# Polarity and covalency of a two-electron bond: the 3σ orbital of HF

One electron pair holds H and F together in the model below. Two numbers describe how the pair is shared: the charge $q$ it transfers and the bond order $p$. The derivation shows that they obey $p^2+q^2=1$. At each **Predict** prompt, stop and answer before reading on.

## Premises and conventions

1. **Orbitals.** $A$ and $B$ are real, orthonormal orbitals. $A$ is assigned to hydrogen and derives from its 1s orbital; $B$ is assigned to fluorine and derives from the 2p orbital along the bond axis.
2. **Other electrons.** The fluorine 1s, 2s and two 2pπ orbitals are kept doubly occupied and unmixed with $A$ and $B$. The 1s and 2s pairs count as 1σ and 2σ, so the bonding combination of $A$ and $B$ is 3σ and the antibonding one is 4σ.
3. **Hamiltonian.** A fixed effective one-electron Hamiltonian $h$ acts on the bond electrons, with
$$\alpha_A=\langle A|h|A\rangle,\quad \alpha_B=\langle B|h|B\rangle,\quad \beta=\langle A|h|B\rangle .$$
The energy of the pair is the sum of its orbital energies.
4. **Signs.** $\Delta=\alpha_A-\alpha_B>0$, so $B$ lies lower. The coupling is nonzero, and the sign of $B$ is chosen so that $\beta<0$.
5. **Neutral reference.** Each atom contributes one electron to the bond. Fluorine is therefore neutral with one electron in $B$, and hydrogen with one electron in $A$.

## Step 1: the two levels

Write an orbital as $\psi=c_AA+c_BB$ and collect its coefficients in the column $c=(c_A,c_B)^T$. With the mean energy $\bar\alpha=(\alpha_A+\alpha_B)/2$, the Hamiltonian matrix is

$$\bar\alpha\,\mathbf 1+M,\qquad M=\begin{pmatrix}\Delta/2&\beta\\ \beta&-\Delta/2\end{pmatrix}.$$

The term $\bar\alpha\,\mathbf 1$ shifts both levels equally and leaves the eigenvectors unchanged. Everything else is in $M$.

**Predict:** what do you get when you square $M$?

The off-diagonal elements of $M^2$ are $\beta\Delta/2-\beta\Delta/2=0$, and both diagonal elements are $\Delta^2/4+\beta^2$. Hence

$$M^2=\frac{S^2}{4}\,\mathbf 1,\qquad S=\sqrt{\Delta^2+4\beta^2}.$$

Each eigenvalue of $M$ must be $+S/2$ or $-S/2$. The trace of $M$ is zero, so one of each occurs:

$$\varepsilon_\pm=\bar\alpha\pm\frac S2,\qquad \varepsilon_+-\varepsilon_-=\sqrt{\Delta^2+4\beta^2}.$$

## Step 2: the coefficients

Let $c$ be the normalised real eigenvector of the lower level and $c^*$ that of the upper level; here the star marks the antibonding orbital, not complex conjugation. Since $M$ is real and symmetric with two different eigenvalues, $c$ and $c^*$ are orthogonal. They form a complete basis of the two-dimensional space, so

$$cc^T+c^*c^{*T}=\mathbf 1,\qquad c^*c^{*T}-cc^T=\frac{2M}{S}.$$

The second relation is $M$ written in terms of its eigenvectors and divided by $S/2$.

**Predict:** how can you isolate $cc^T$ without solving for $c$ itself?

Subtract the second relation from the first and halve:

$$cc^T=\frac12\left(\mathbf 1-\frac{2M}{S}\right).$$

The elements of $cc^T$ are $c_A^2$, $c_B^2$ and $c_Ac_B$. Reading them off gives

$$c_A^2=\frac12\left(1-\frac{\Delta}{S}\right),\qquad c_B^2=\frac12\left(1+\frac{\Delta}{S}\right),\qquad c_Ac_B=-\frac{\beta}{S}=\frac{|\beta|}{S}.$$

The product is positive, so the two coefficients have the same sign. The larger weight is on $B$, the orbital of lower energy.

## Step 3: transferred charge and bond order

Two electrons of opposite spin occupy the lower orbital. The populations are $n_A=2c_A^2$ and $n_B=2c_B^2$.

**Predict:** is the charge transferred to fluorine $2c_B^2$, or something smaller?

It is smaller, because one electron in $B$ belongs to neutral fluorine. Define $q$ as the number of electrons gained by $B$. Using $c_A^2+c_B^2=1$,

$$q=n_B-1=2c_B^2-(c_A^2+c_B^2)=c_B^2-c_A^2=\frac{\Delta}{\sqrt{\Delta^2+4\beta^2}}.$$

With $e$ the elementary charge, fluorine carries the charge $-qe$ and hydrogen $+qe$.

The bond order is defined as the sum of $c_Ac_B$ over the occupied spin orbitals. Two electrons give

$$p=2c_Ac_B=\frac{2|\beta|}{\sqrt{\Delta^2+4\beta^2}}.$$

## Step 4: the link between them

**Predict:** if $q$ grows, can $p$ stay the same?

Square both quantities and add:

$$p^2+q^2=4c_A^2c_B^2+(c_B^2-c_A^2)^2=(c_A^2+c_B^2)^2=1.$$

So $p$ must fall when $q$ grows, since both are positive. This step used normalisation alone; the values of $\Delta$ and $\beta$ fix where on the unit circle the bond lies. Two limits mark the ends of the arc:

- For $\Delta\to0$ at fixed $\beta$, $q\to0$ and $p\to1$: the pair is shared equally.
- For $\Delta/|\beta|\to\infty$, $q\to1$ and $p\to0$: the pair sits on $B$.

The two quantities are equal when $\Delta=2|\beta|$.

The plot below shows $q$ and $p$ against $\Delta/|\beta|$, the only parameter on which they depend. The curves cross at $\Delta/|\beta|=2$, where both equal 0.707. At the right edge, $\Delta/|\beta|=10$, the charge has nearly reached its limit with $q$ = 0.98, yet a bond order of 0.20 remains.

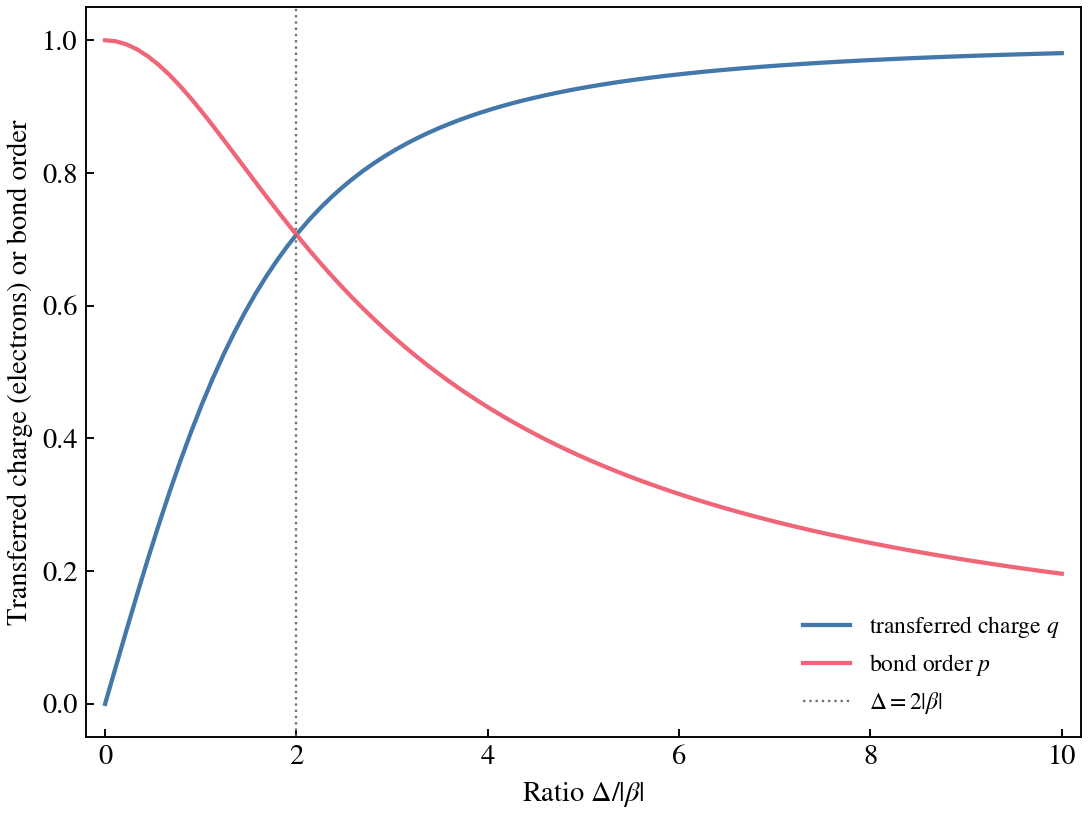

## Step 5: what each part does for the energy

The energy of the pair is $E=2\varepsilon_-=\alpha_A+\alpha_B-S$. The same energy, written with the coefficients, is

$$E=2\left(c_A^2\alpha_A+c_B^2\alpha_B+2c_Ac_B\beta\right)=n_A\alpha_A+n_B\alpha_B+2p\beta.$$

Insert $n_A=1-q$, $n_B=1+q$ and $\beta=-|\beta|$:

$$E=\alpha_A+\alpha_B-q\Delta-2p|\beta|.$$

Comparing the two forms gives $S=q\Delta+2p|\beta|$. Since $\Delta=qS$ and $2|\beta|=pS$, the terms are

$$q\Delta=q^2S,\qquad 2p|\beta|=p^2S.$$

The lowering $S$, measured from one electron in each of $A$ and $B$, thus splits into a charge-transfer share $q^2$ and a coupling share $p^2$.

## Step 6: the antibonding orbital

**Predict:** which atom carries the larger weight in 4σ?

Add the two relations of Step 2 instead of subtracting them:

$$c^*c^{*T}=\frac12\left(\mathbf 1+\frac{2M}{S}\right).$$

Its elements give

$$c_B^{*2}-c_A^{*2}=-\frac{\Delta}{S}=-q,\qquad 2c_A^*c_B^*=\frac{2\beta}{S}=-p.$$

The larger weight is now on hydrogen, and the coefficients have opposite signs. The polarity is reversed with equal magnitude.

Consequently, if one electron is moved from 3σ to 4σ with $h$ held fixed, the populations become $c_A^2+c_A^{*2}=1$ and $c_B^2+c_B^{*2}=1$. The transferred charge vanishes, and so does the bond order, because $c_Ac_B+c_A^*c_B^*=0$.

## Numerical illustration: a model 3σ bond of HF

Take an assumed energy difference $\Delta$ = 4 eV and an assumed coupling $\beta$ = −3 eV. The results belong to this two-orbital model, not to the measured molecule.

**Predict:** compare $\Delta$ with $2|\beta|$. Which is larger, $p$ or $q$?

Here $\Delta<2|\beta|$, so $p>q$. The formulas give:

| Quantity | Value |
|---|---|
| Level splitting $S$ | 7.21 eV |
| 3σ level relative to $\bar\alpha$ | −3.61 eV |
| 4σ level relative to $\bar\alpha$ | 3.61 eV |
| Weight of $A$ (hydrogen) in 3σ | 22.3 % |
| Weight of $B$ (fluorine) in 3σ | 77.7 % |
| Transferred charge $q$ | 0.555 electrons |
| Bond order $p$ | 0.832 |
| Charge-transfer share $q^2$ | 0.308 |
| Coupling share $p^2$ | 0.692 |

In the model, fluorine has the charge −0.555 $e$ and hydrogen the opposite charge. Of the energy lowering $S$, the charge transfer supplies $q\Delta$ = 2.22 eV and the coupling supplies $2p|\beta|$ = 4.99 eV.